# Clamped bit-line sensing: what moves the trip current and the gain

A NAND cell is read by deciding whether its string current lies above or below a trip current. In clamped bit-line sensing, a clamp transistor, two capacitances and a latch make that decision. This page derives the trip current and the sense-node gain for a short embedded bit line, then predicts their response to eight changes, first by reasoning and then by calculation.

## Circuit and premises

An n-channel clamp transistor has its source on the bit line (voltage $V_{BL}$) and its drain on the sense node (voltage $V_{SO}$). Voltages are measured from ground. The results hold under these premises.

- **Nodes.** The bit line and the sense node are constant, lumped capacitances $C_{BL}$ and $C_{SO}$ to ground. Neither receives charge by coupling from the clamp gate or from other lines.
- **Cell.** The selected string draws a constant current $I$ from the bit line as long as $V_{BL}$ exceeds a level $V_{\min}$. There is no other leakage.
- **Ideal clamp.** With gate voltage $V_G$ and fixed threshold $V_T$, the clamp is off for $V_{BL}>V_G-V_T$. Otherwise it passes the current needed to hold the bit line at $V_G-V_T$. Once the sense node has fallen to that level, the clamp joins the two nodes.
- **Precharge.** The sense node is held at $V_P$ and the gate at $V_1$, so the bit line charges to $V_A=V_1-V_T<V_P$.
- **Evaluation.** At time zero the sense node is released and the gate steps down to $V_2$. The new clamp level is $V_B=V_2-V_T$, and the gate step is $\Delta V=V_1-V_2>0$.
- **Decision.** At the strobe time $t$, a latch reports "conducting" if $V_{SO}$ is below its threshold $V_L$, and "off" otherwise. Unless stated otherwise, $V_{\min}<V_B<V_L<V_P$.

The bit line has $C_{BL}$ = 200 fF. The other values are assumed parameters of a model circuit, so all numerical results are the model's.

| Assumed parameter | Value |
|---|---|
| Sense-node capacitance $C_{SO}$ | 10 fF |
| Gate voltages $V_1$, $V_2$ | 1.2 V, 1.0 V |
| Clamp threshold $V_T$ | 0.5 V |
| Sense-node precharge $V_P$ | 1.8 V |
| Latch threshold $V_L$ | 0.9 V |
| Lowest bit-line level $V_{\min}$ | 0.2 V |
| Strobe time $t$ | 250 ns |

## Trip current and gain

The charge removed by the cell comes from the two capacitances:

$$It=C_{BL}(V_A-V_{BL})+C_{SO}(V_P-V_{SO}).\tag{1}$$

The discharge passes through up to three stages.

**Stage 1: clamp off.** The bit line falls at the rate $I/C_{BL}$ while the sense node stays at $V_P$. The clamp turns on when the bit line has fallen by $V_A-V_B=\Delta V$. This happens before the strobe if $I$ exceeds the onset current

$$I_0=\frac{C_{BL}(V_1-V_2)}{t}.\tag{2}$$

Define the extra drop $\delta V=It/C_{BL}-\Delta V$. It is the distance below $V_B$ that the bit line would reach if the clamp stayed off.

**Stage 2: clamp holding.** For $\delta V>0$ the clamp holds the bit line at $V_B$, and the sense node supplies the charge $C_{BL}\,\delta V$. Putting $V_{BL}=V_B$ in (1) gives

$$V_{SO}=V_P-G\,\delta V,\qquad G=\frac{C_{BL}}{C_{SO}}.\tag{3}$$

We define the gain as $-\partial V_{SO}/\partial(\delta V)$, so in this stage it equals $G$. The stage ends when the two nodes equalise at $V_B$, which takes an extra drop $\delta V_{eq}=(V_P-V_B)/G$.

**Stage 3: nodes joined.** Putting $V_{BL}=V_{SO}$ in (1) gives

$$V_{SO}=V_B-\frac{C_{BL}}{C_{BL}+C_{SO}}\,(\delta V-\delta V_{eq}),\tag{4}$$

so the gain is now less than one.

Because $V_L>V_B$, the sense node crosses the latch threshold in stage 2. Setting $V_{SO}=V_L$ in (3) gives the trip current:

$$I_{trip}=\frac{Q_0+Q_L}{t}=I_0+\frac{Q_L}{t},\qquad Q_0=C_{BL}\Delta V,\quad Q_L=C_{SO}(V_P-V_L).\tag{5}$$

To trip the latch, the cell must remove two charges within the time $t$: $Q_0$ to open the clamp and $Q_L$ to bring the sense node to the threshold. The trip current tends to $I_0$ as the latch share $\eta=Q_L/(Q_0+Q_L)$ tends to zero.

## The reference case

The model has $Q_0$ = 40 fC and $Q_L$ = 9 fC, so $\eta$ = 0.184. The onset current is 160 nA, the trip current is 196 nA, and $G$ = 20. The nodes equalise at an extra drop of 65 mV. Four cells show the three stages at the strobe:

| $I$ (nA) | Stage | $\delta V$ (mV) | $V_{BL}$ (V) | $V_{SO}$ (V) | Latch reports |
|---|---|---|---|---|---|
| 120 | 1 | −50 | 0.550 | 1.8 | off |
| 180 | 2 | 25 | 0.500 | 1.30 | off |
| 205 | 2 | 56.2 | 0.500 | 0.675 | conducting |
| 260 | 3 | 125 | 0.443 | 0.443 | conducting |

## The question

Start from the reference case each time. In which direction, and by how much, do the trip current and the gain at the trip point move under each change?

1. The strobe time is doubled.
2. $V_2$ is lowered by 20 mV.
3. $V_L$ is lowered by 20 mV.
4. $V_T$ is higher by 50 mV, in both precharge and evaluation.
5. $C_{BL}$ is halved.
6. $C_{SO}$ is doubled.
7. $V_1$ and $V_2$ are both raised by 0.5 V.
8. The clamp turns on exponentially instead of abruptly, and precharge settles at the bit-line level where the clamp carries the cell current.

## Prediction by reasoning

**1. Longer strobe time.** The same charge has twice as long to flow, so the trip current halves. The gain is a ratio of capacitances and stays the same.

**2. Lower evaluation voltage.** The bit line must fall further before the clamp opens. $Q_0$ grows, so the trip current rises, at unchanged gain.

**3. Lower latch threshold.** The sense node must fall further, so the trip current again rises. This time the added swing is on the small capacitance, so the effect should be $G$ times smaller than in change 2.

**4. Higher clamp threshold.** The same transistor sets $V_A$ and $V_B$, and both fall by the same amount. Their difference is unchanged, and so are the trip current and the gain.

**5. Shorter bit line.** $Q_0$ halves but $Q_L$ does not, so the trip current falls by less than half. The gain halves.

**6. Larger sense node.** The gain halves, as in change 5. Here, however, $Q_L$ doubles at fixed $Q_0$, so the trip current rises. A change in gain therefore does not fix the sign of the change in trip current.

**7. Both gate voltages higher.** Equation (2) is unaffected, but $V_B$ rises to 1 V, above the latch threshold. The nodes equalise before the latch trips, and the cell must then discharge both together. The trip current rises and the gain drops below one.

**8. Gradual turn-on.** The clamp carries the full cell current at the end of precharge, so after the gate step it would do so again once the bit line had fallen by $\Delta V$. The bit line approaches that level without reaching it, while the clamp already draws charge from the sense node. When the sense node has lost $Q_L$, the bit line has therefore given up less than $Q_0$, and the trip current falls. Part of each further charge increment still comes from the bit line, so the gain is below $G$.

## Calculation

### Changes 1 to 6: the trip stays in stage 2

These six changes preserve the ordering $V_{\min}<V_B<V_L<V_P$, so (2), (3) and (5) apply directly.

| Change | $I_0$ (nA) | $I_{trip}$ (nA) | Change in $I_{trip}$ (%) | Gain |
|---|---|---|---|---|
| Reference | 160 | 196 | 0 | 20 |
| 1. $t$ doubled | 80 | 98 | -50.0 | 20 |
| 2. $V_2$ lowered | 176 | 212 | +8.2 | 20 |
| 3. $V_L$ lowered | 160 | 197 | +0.4 | 20 |
| 4. $V_T$ raised | 160 | 196 | 0 | 20 |
| 5. $C_{BL}$ halved | 80 | 116 | -40.8 | 10 |
| 6. $C_{SO}$ doubled | 160 | 232 | +18.4 | 10 |

For small changes, the logarithmic differential of (5) collects the responses:

$$d\ln I_{trip}=(1-\eta)\,d\ln(C_{BL}\Delta V)+\eta\,d\ln\!\big[C_{SO}(V_P-V_L)\big]-d\ln t.$$

Since (5) is linear in each capacitance, the finite relative changes are $-(1-\eta)/2$ for change 5 and $+\eta$ for change 6.

The voltage sensitivities are

$$\frac{\partial I_{trip}}{\partial V_2}=-\frac{C_{BL}}{t},\qquad \frac{\partial I_{trip}}{\partial V_L}=-\frac{C_{SO}}{t}.$$

The same voltage step thus adds 16 nA at the clamp gate and 0.800 nA at the latch, in the ratio $G$. The gain suppresses a latch offset relative to an error in the gate step. The cancellation in change 4 requires the same threshold in both phases: a rise of $V_T$ between precharge and evaluation acts like an equal lowering of $V_2$.

Changes 5 and 6 give the same gain but different responses to the cell current. Substituting the definition of $\delta V$ in (3) gives

$$-\frac{\partial V_{SO}}{\partial I}=\frac{t}{C_{SO}},$$

which does not contain $C_{BL}$. This slope is 25 mV/nA in the reference case and after change 5, but 12.5 mV/nA after change 6.

How can two changes that give the same gain move the trip current in opposite directions? The plot shows $V_{SO}$ at the strobe time $t$ = 250 ns against the cell current for the reference case and for changes 5 and 6, with all other parameters at their reference values. Halving $C_{BL}$ shifts the steep stage 2 segment to lower currents at the same slope, so its crossing of $V_L$ moves from 196 to 116 nA, whereas doubling $C_{SO}$ keeps the onset at $I_0$ and halves the slope, which moves the crossing up to 232 nA.

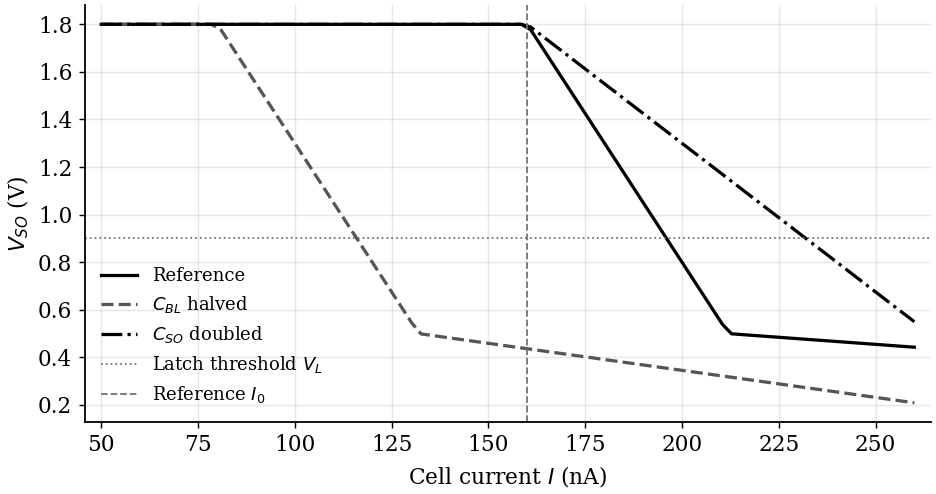

The shorter bit line can be read sooner: after change 5, a strobe time of 148 ns restores the reference trip current. The latch offset of change 3 then shifts the trip current by 1.35 nA instead of 0.800 nA.

### Change 7: the trip moves into stage 3

With $V_B>V_L$, both nodes are at $V_L$ at the trip point. Equation (1) gives

$$I_{trip}^{(7)}=\frac{C_{BL}(V_1-V_T-V_L)+Q_L}{t}=I_{trip}+\frac{C_{BL}(V_B-V_L)}{t},\tag{6}$$

where $V_1$ and $V_B$ take their raised values and $I_{trip}$ is the reference value. The trip current becomes 276 nA, a rise of 40.8 %. By (4), the gain falls to 0.952.

Equation (6) contains $V_T$, so the threshold cancellation is lost. The shift of change 4, which had no effect in stage 2, would now lower the trip current by 40 nA.

### Change 8: exponential clamp

Replace the ideal clamp by one that passes the current

$$I_{cl}=I_s\exp\!\left(\frac{V_G-V_T-V_{BL}}{U}\right),$$

taken to be independent of $V_{SO}$ while $V_{SO}>V_{BL}$. We assume a slope voltage $U$ = 35 mV and a current scale $I_s$ = 100 nA. We also assume that precharge reaches the steady state $I_{cl}=I$, so the bit line starts at $V_A-U\ln(I/I_s)$.

Let $x$ be the fall of the bit line from that level at time $\tau$ after the gate step. Then $I_{cl}=I\,e^{(x-\Delta V)/U}$, in which both $V_T$ and $I_s$ have cancelled, and

$$C_{BL}\frac{dx}{d\tau}=I\left[1-e^{(x-\Delta V)/U}\right],\qquad x(0)=0.$$

The substitution $y=e^{(\Delta V-x)/U}$ makes this linear: $dy/d\tau=-I(y-1)/(C_{BL}U)$. At the strobe, with $w=It/(C_{BL}U)$,

$$y=1+\left(e^{\Delta V/U}-1\right)e^{-w}.$$

Since $y>1$, the fall $x=\Delta V-U\ln y$ stays below $\Delta V$, as the reasoning required. The sense node has lost the charge $Q=It-C_{BL}x$. Using $\delta V=Uw-\Delta V$, this is

$$Q=C_{BL}U\ln\!\left(e^{\delta V/U}+1-e^{-\Delta V/U}\right).\tag{7}$$

The latch trips at $Q=Q_L$. With $q=Q_L/(C_{BL}U)$, equation (7) then gives $e^{\delta V/U}=f\,e^{q}$, where

$$f=1-e^{-q}\left(1-e^{-\Delta V/U}\right),\qquad 0<f<1.$$

Solving for the current, and differentiating $V_{SO}=V_P-Q/C_{SO}$ at that point, gives

$$I_{trip}^{(8)}=I_{trip}+\frac{C_{BL}U}{t}\ln f,\qquad -\frac{\partial V_{SO}}{\partial(\delta V)}=fG.\tag{8}$$

Both quantities are lower than for the ideal clamp. As $U\to0$, $f\to1$, and (8) returns the trip current (5) and the gain $G$.

In the model $f$ = 0.724. The trip current is 187 nA, a change of -4.6 %, and the gain is 14.5. At this current the bit line falls from 0.678 V to 0.489 V, so it stays above $V_{\min}$ and below the sense node, as the premises require. The gradual turn-on lowers the gain by 27.6 %, a larger fraction than it takes from the trip current.